Landau–Zener transition under strong dephasing

MODEL AND RESULT

Two diabatic states |1⟩ and |2⟩, with σz = +1 and −1, have the Hamiltonian

H(t) = ½[ε(t)σz + Δσx],   ε(t) = vt.   (1)

Here σx, σy, σz are the Pauli matrices, ε is the diabatic splitting, v > 0 is its sweep rate (energy per time) and Δ > 0 is constant. The eigenvalues are ±½√(ε² + Δ²), so Δ is the minimum gap and Δ/2 is the coupling matrix element. In our model of nonradiative capture at a deep centre, |1⟩ is a carrier in one band-edge state, |2⟩ is the bound carrier, and a lattice coordinate on a prescribed path sweeps ε.

The environment causes pure dephasing: at Δ = 0 it damps the off-diagonal elements of the density matrix ρ at the rate Γ₂ and leaves the populations unchanged. The sweep runs from ε = −εₘ to +εₘ and starts in |1⟩. With z = ρ₁₁ − ρ₂₂, the transition probability is the final population of |2⟩, P = (1 − z)/2.

We use the dimensionless quantities

x = ε/(ħΓ₂),   X = εₘ/(ħΓ₂),   λ = Δ²/(ħv),   η = v/(ħΓ₂²).   (2)

The parameter η is the dephasing time 1/Γ₂ divided by the passage time ħΓ₂/v, in which the splitting changes by ħΓ₂. Fast dephasing means η → 0 at fixed λ and X. Both routes below show that P then tends to

P₀(X) = ½[1 − exp(−2λ arctan X)].   (3)

For a wide window, X → ∞, the dephasing rate drops out:

P₀(∞) = ½[1 − exp(−πΔ²/(ħv))].   (4)

The Landau–Zener formula, which holds for (1) with Γ₂ = 0 and an infinite sweep, gives instead

Pcoh = 1 − exp(−πΔ²/(2ħv)).   (5)

The exponential in (4) is the square of that in (5), so P₀(∞) = Pcoh − ½Pcoh². The two agree to first order in λ, where both equal πλ/2. For large λ the coherent probability tends to 1 and the dephased one to ½.

The comparison of the dephased result (4) with the coherent result (5) is plotted against λ, together with (3) for the finite windows X = 1 and X = 10. The curves for an infinite sweep coincide at small λ, where the sweep is fast, and separate as λ approaches 1. A narrower window lowers P₀ and delays its rise, but every dephased curve levels off at ½.

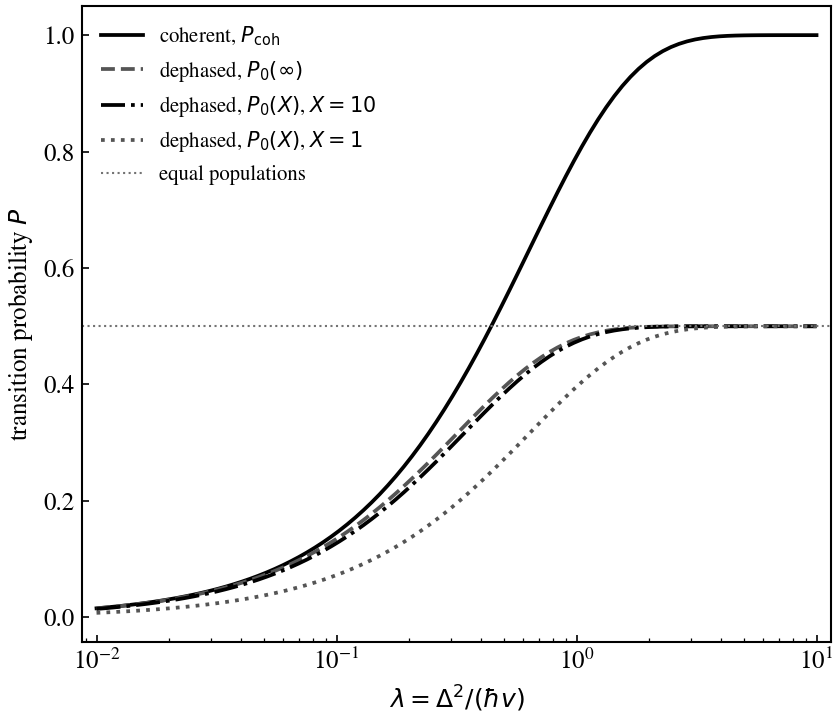

ROUTE 1: ELIMINATING THE COHERENCE FROM THE MASTER EQUATION

Step 1. Bloch equations. The premise is the Lindblad equation

dρ/dt = −(i/ħ)[H, ρ] + (Γ₂/2)(σz ρ σz − ρ).

Write ρ = ½(1 + aσx + bσy + zσz) and define the coherence c = a + ib. Taking traces with the Pauli matrices gives

dc/dt = −(Γ₂ − iε/ħ)c − i(Δ/ħ)z,
dz/dt = (Δ/ħ) Im c.

Set c = Δw/(ħΓ₂) and let a prime denote d/dx. Since d/dt = ηΓ₂ d/dx, the equations become

ηw′ = −(1 − ix)w − iz,   z′ = λ Im w,   (6)

with w = 0 and z = 1 at x = −X.

Step 2. Isolating the small term. The first equation of (6) can be rearranged as w = −(iz + ηw′)/(1 − ix). Inserting this in the second gives

z′ + λz/(1 + x²) = −λη Im[w′/(1 − ix)].   (7)

We first drop the right side, and bound its effect in Step 4.

Step 3. The hopping rate. In the original variables the remaining equation is dz/dt = −2Wz, or dρ₂₂/dt = W(ρ₁₁ − ρ₂₂), with

W(t) = [Δ²/(2ħ²)] Γ₂/[Γ₂² + (vt/ħ)²].   (8)

This describes hopping with the same Lorentzian rate in both directions. Its height is proportional to 1/Γ₂ and its duration to Γ₂, so its area over all times is independent of Γ₂:

∫W dt = (λ/2) ∫dx/(1 + x²) = πλ/2.

Over the finite window the area is λ arctan X. The final value of z is exp(−2∫W dt) = exp(−2λ arctan X), which gives (3) and then (4). The factor 2 in the exponent arises because each hop lowers one population and raises the other.

Step 4. Bounding the dropped term. The Bloch equations give d(|c|² + z²)/dt = −2Γ₂|c|² ≤ 0, so |z| ≤ 1. The first equation of (6) has the solution

w(x) = −(i/η) ∫ exp[−(x − y)/η + i(x² − y²)/(2η)] z(y) dy,   (9)

with y running from −X to x. Taking the modulus under the integral shows that |w| ≤ 1.

Now multiply (7) by the integrating factor G(x) = exp[λ(arctan x − arctan X)], which increases from exp(−2λ arctan X) to 1 across the window. Put K = G/(1 − ix), integrate from −X to X, and integrate the right side by parts:

z(X) − exp(−2λ arctan X) = −λη Im[K(X)w(X) − ∫K′w dx].

The boundary term has modulus at most 1. The derivative K′ = G′/(1 − ix) + iG/(1 − ix)² obeys |K′| ≤ G′ + 1/(1 + x²), so the integral has modulus at most 1 + π. Using λη = [Δ/(ħΓ₂)]² and P = (1 − z)/2, we obtain

|P − P₀(X)| ≤ (1 + π/2) [Δ/(ħΓ₂)]².   (10)

The right side vanishes as η → 0 at fixed λ, which proves (3).

ROUTE 2: SUMMING OVER PAIRS OF PATHS

Step 1. Noise in place of a master equation. The premise is unitary evolution under (1) with ε(t) replaced by ε(t) + ξ(t). The noise ξ is Gaussian, with zero mean and

⟨ξ(t)ξ(t′)⟩ = 2ħ²Γ₂ δ(t − t′).

For each noise history ρ = U|1⟩⟨1|U†, where U is the propagator. Expanding U and U† in Δ gives a sum over a forward path σ(t) and a backward path σ̃(t), each jumping between +1 and −1. A jump in the interval dt carries the amplitude −iΔ dt/(2ħ) on the forward path and +iΔ dt/(2ħ) on the backward path.

Step 2. Sojourns and blips. Call an interval with σ = σ̃ a sojourn, and one with σ = −σ̃ a blip. A pair of paths that contributes to z begins and ends in a sojourn, so it has 2n jumps at times t₁ < … < t₂ₙ and contains n blips. Blip j has the length sⱼ = t₂ⱼ − t₂ⱼ₋₁, the midpoint Tⱼ and the sign ζⱼ, the value of σ within it. The sojourns have the signs m₀ = 1, m₁, …, mₙ.

In a sojourn the phases of the two paths cancel. In blip j they combine to

exp[−(iζⱼ/ħ) ∫(ε + ξ) dt],   where ∫ε dt = v sⱼTⱼ.

Step 3. The influence functional. A Gaussian phase Φ of zero mean has ⟨exp(−iΦ)⟩ = exp(−½⟨Φ²⟩). Different blips do not overlap, so their noise phases are uncorrelated, and blip j contributes the variance 2Γ₂sⱼ. The noise average therefore supplies a factor exp(−Γ₂sⱼ) for each blip, which identifies Γ₂ as the dephasing rate.

Step 4. Summing the signs. Entering blip j takes a backward jump if ζⱼ = mⱼ₋₁ and a forward jump otherwise, so the factor is imⱼ₋₁ζⱼΔ/(2ħ). Leaving it gives imⱼζⱼΔ/(2ħ) by the same argument. Their product is −mⱼ₋₁mⱼ[Δ/(2ħ)]².

In the product over all blips each intermediate sojourn sign is squared, and mₙ is left over. Measuring z supplies another mₙ, so the sum over m₁, …, mₙ gives 2ⁿ. The sum over each ζⱼ gives 2cos(v sⱼTⱼ/ħ). The final population difference is thus

z = Σₙ (−Δ²/ħ²)ⁿ ∫dt₁ … dt₂ₙ ∏ⱼ exp(−Γ₂sⱼ) cos(v sⱼTⱼ/ħ),   (11)

with ordered times inside the sweep and with the n = 0 term equal to 1.

Step 5. Rescaling. Put uⱼ = Γ₂sⱼ and xⱼ = vTⱼ/(ħΓ₂). The change from the two jump times to length and midpoint has unit Jacobian, so the measure of one blip is (ħ/v) duⱼ dxⱼ, and

z = Σₙ (−λ)ⁿ ∫∏ⱼ duⱼ dxⱼ exp(−uⱼ) cos(uⱼxⱼ).   (12)

The parameter η is absent from the integrand and enters through the domain, on which uⱼ > 0 and

xⱼ₊₁ − xⱼ > η(uⱼ + uⱼ₊₁)/2,   x₁ > −X + ηu₁/2,   xₙ < X − ηuₙ/2.

These conditions say that the blips do not overlap and lie inside the sweep.

Step 6. The limit. As η → 0 the domain grows to −X < x₁ < … < xₙ < X with unrestricted positive uⱼ. The integrand is bounded by ∏ⱼ exp(−uⱼ), so term n is bounded by (2λX)ⁿ/n! for every η. These bounds have the finite sum exp(2λX), and the dominated convergence theorem lets us take the limit under the sum and the integrals.

Each integral over a blip length, from 0 to ∞, is then

∫ exp(−u) cos(ux) du = 1/(1 + x²).

The resulting integrand is symmetric in x₁, …, xₙ, so the ordered integral is 1/n! times the integral over the whole cube. Hence

z → Σₙ (−2λ arctan X)ⁿ/n! = exp(−2λ arctan X).

This gives (3), and X → ∞ gives (4).

WHAT EACH ROUTE ASSUMES

Both routes assume two levels, a constant Δ, a prescribed linear sweep and a start in one diabatic state. Both take an environment that couples through σz, has no memory and favours neither direction of energy exchange. The ceiling of ½ in (3) follows from the equal forward and backward rates that these premises produce in (8).

Route 1 assumes the Lindblad equation with constant Γ₂ and makes no expansion in Δ. Its bound (10) contains neither v nor X, so ħΓ₂ ≫ Δ suffices for a small absolute error at any sweep rate and window. For small λ, P₀(X) is λ arctan X to first order, and the bound is (1 + π/2)η/arctan X times this value. On a wide window the bound then guarantees a small relative error if η ≪ 1.

Route 2 assumes classical Gaussian white noise on which the system does not act back, and uses neither a master equation nor a hopping rate. Gaussian statistics give the form of the influence functional, and the δ correlation removes the interaction between blips. The route takes η → 0 first and X → ∞ afterwards, because its dominating sum grows with X.

Inserting (9) into z′ = λ Im w and iterating reproduces (12). The two sets of premises therefore define the same z, and the bound (10) applies to the noise model too.

APPLYING THE CONDITIONS TO A MODEL CENTRE IN GaP

Take a model deep centre with the assumed parameters Δ = 5 meV, ħΓ₂ = 50 meV and εₘ = 500 meV, so that X = 10. By (10), P differs from P₀(X) by at most 0.026. For three assumed sweep rates, the model's capture probabilities in one passage are:

v (eV/ps) | λ | η | P₀(X) | P₀(∞) | Pcoh
0.01 | 3.80 | 0.00263 | 0.500 | 0.500 | 0.997
0.1 | 0.380 | 0.0263 | 0.336 | 0.348 | 0.449
1 | 0.0380 | 0.263 | 0.053 | 0.056 | 0.058

At the two slower rates the drop from Pcoh to P₀(∞) exceeds the bound, while at the fastest it is smaller than the bound.

Now assume instead that ε = εₘ sin Ωt, with Ω the angular frequency of the longitudinal optical phonon of GaP, whose compiled wavenumber is 402 cm⁻¹ (Han 2011). Replacing this sweep by its tangent at the crossing gives v = εₘΩ = 37.9 eV/ps, η = 10 and P₀(X) = 0.0015. Here η exceeds 1 and the bound exceeds P₀(X), so for this drive the model centre does not meet the condition of fast dephasing.